Kay–Dunn scaling: the coercive field of a ferroelectric film

Problem

A memory capacitor contains a model ferroelectric film of thickness d, standing in for a KNO₃ layer of micrometre thickness. All material parameters are assumed, so the results belong to the model. The polarisation, of magnitude P, is normal to the electrodes. A voltage V produces a uniform field E = V/d directed against it; V and E denote magnitudes.

A reversed domain forms at one electrode as half of a slender spheroid, with base radius r and length l along the field (r ≪ l). Its energy relative to the unreversed film is taken to be

W = −A₁Er²l + Brl + Cr⁴/l.   (1)

The terms are the energy gained in the field, the wall energy and the depolarisation energy. The positive coefficients A₁, B and C are taken as independent of r, l, E and d for l ≤ d. The critical nucleus is the stationary point of W. The coercive field Ec is defined as the field at which the length of this nucleus equals d.

Assume P = 0.06 C/m² (in a unit, C means coulomb), a wall energy per area σ = 0.01 J/m², and a depolarisation coefficient C = 3 × 10⁸ J/m³.

(a) Find A₁ and B.
(b) Derive Ec as a function of d.
(c) Evaluate Ec and the coercive voltage Vc for d₁ = 1 μm and d₂ = 8 μm.
(d) Find the thickest film in which a supply of 8 V reaches Ec.
(e) For d₁, compare the energy of the critical nucleus at Ec with the thermal energy at T = 300 K.

Solution

Step 1. The coefficients

Predict: how much energy does the field release per unit of reversed volume?

The polarisation along the field changes from −P to +P, which releases 2PE. At depth z the nucleus has radius ρ = r√(1 − z²/l²). Integrating πρ² from z = 0 to l gives the volume (2π/3)r²l. For a slender shape the wall area is the integral of 2πρ, which is (π²/2)rl. Hence

A₁ = 4πP/3 = 0.251 C/m²,
B = π²σ/2 = 0.0493 J/m².

Step 2. The critical nucleus

Write W = −a + b + c, with a = A₁Er²l, b = Brl and c = Cr⁴/l.

Predict: what do the operations r ∂/∂r and l ∂/∂l do to each term?

They multiply it by its exponent of r or of l. The stationary conditions are therefore

−2a + b + 4c = 0,
−a + b − c = 0.

Subtraction gives a = 5c, and then b = 6c. Mark values at this point with the subscript s. The ratio a/b = A₁Er/B = 5/6 fixes the radius, and the ratio b/c = Bl²/(Cr³) = 6 fixes the length:

rₛ = 5B/(6A₁E),   lₛ² = (6C/B)rₛ³.   (2)

The energy is

Wₛ = 2cₛ = Brₛlₛ/3.   (3)

Step 3. The nature of the stationary point

Predict: is it a maximum, a minimum or a saddle?

Multiply the length alone by a factor t. Then W = cₛ(t + 1/t), which has a minimum at t = 1. Now multiply both dimensions by t. Then W = cₛ(6t² − 4t³), which has a maximum at t = 1. The point is a saddle: a nucleus enlarged beyond it at fixed shape lowers its energy by growing further.

Step 4. The nucleus spans the film

Predict: does a thicker film need a larger or a smaller field?

By (2), lₛ is proportional to E^(−3/2), so a longer critical nucleus belongs to a smaller field. Setting lₛ = d gives rₛ = (Bd²/(6C))^(1/3). Inserting this in E = 5B/(6A₁rₛ) yields the Kay–Dunn law,

Ec = [5B/(6A₁)] (6C/B)^(1/3) d^(−2/3).   (4)

For E < Ec the critical length exceeds d; for E > Ec the critical nucleus fits inside the film.

Step 5. The numbers

Collect the constants into a voltage and a length, using 1 J/C = 1 V:

U = 5B/(6A₁) = 0.164 V,
λ = B/(6C) = 2.74 × 10⁻¹¹ m.

At the coercive field,

rₛ = (λd²)^(1/3),   Ec = U/rₛ,   Vc = Ec·d = U(d/λ)^(1/3).   (5)

For d₁ the radius is 0.0302 μm, so

Ec = (0.164 V)/(0.0302 μm) = 5.43 V/μm,
Vc = (5.43 V/μm)(1 μm) = 5.43 V.

Predict: d₂ is 8 times d₁. By what factors do Ec and Vc change?

The field falls by a factor of 4, to 1.36 V/μm, while the voltage doubles, to 10.9 V. The ratios rₛ/d are 0.030 for d₁ and 0.015 for d₂, consistent with the premise of a slender nucleus.

Step 6. The thickness limit

Since Vc rises with d, the thickest film has Vc equal to the supply voltage V. From (5),

d = λ(V/U)³ = (2.74 × 10⁻¹¹ m) × (8 V / 0.164 V)³ = 3.20 μm.

Two straight lines cross at this thickness when the coercive field Ec and the field V/d of the 8 V supply are plotted against d on logarithmic axes, with P, σ and C held at their assumed values. Ec falls with the Kay–Dunn slope −2/3, but the supply field falls faster, with slope −1. The supply therefore exceeds Ec in films thinner than 3.20 μm and falls short of it in thicker ones.

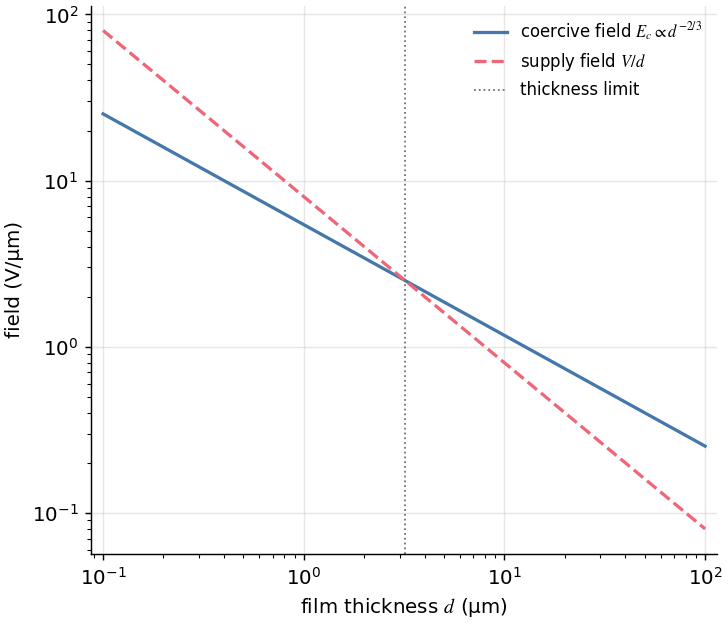

Step 7. The barrier

Predict: does a nucleus that just fits into the film have an energy near k_B T, where k_B is the Boltzmann constant?

For d₁, equation (3) gives

Wₛ = (0.0493 J/m²)(3.02 × 10⁻⁸ m)(1.00 × 10⁻⁶ m)/3 = 4.96 × 10⁻¹⁶ J,

which is 1.2 × 10⁵ times k_B T. Equation (4) thus marks the field at which the critical nucleus first fits into the film, and in this model the barrier at that field is still far above the thermal energy.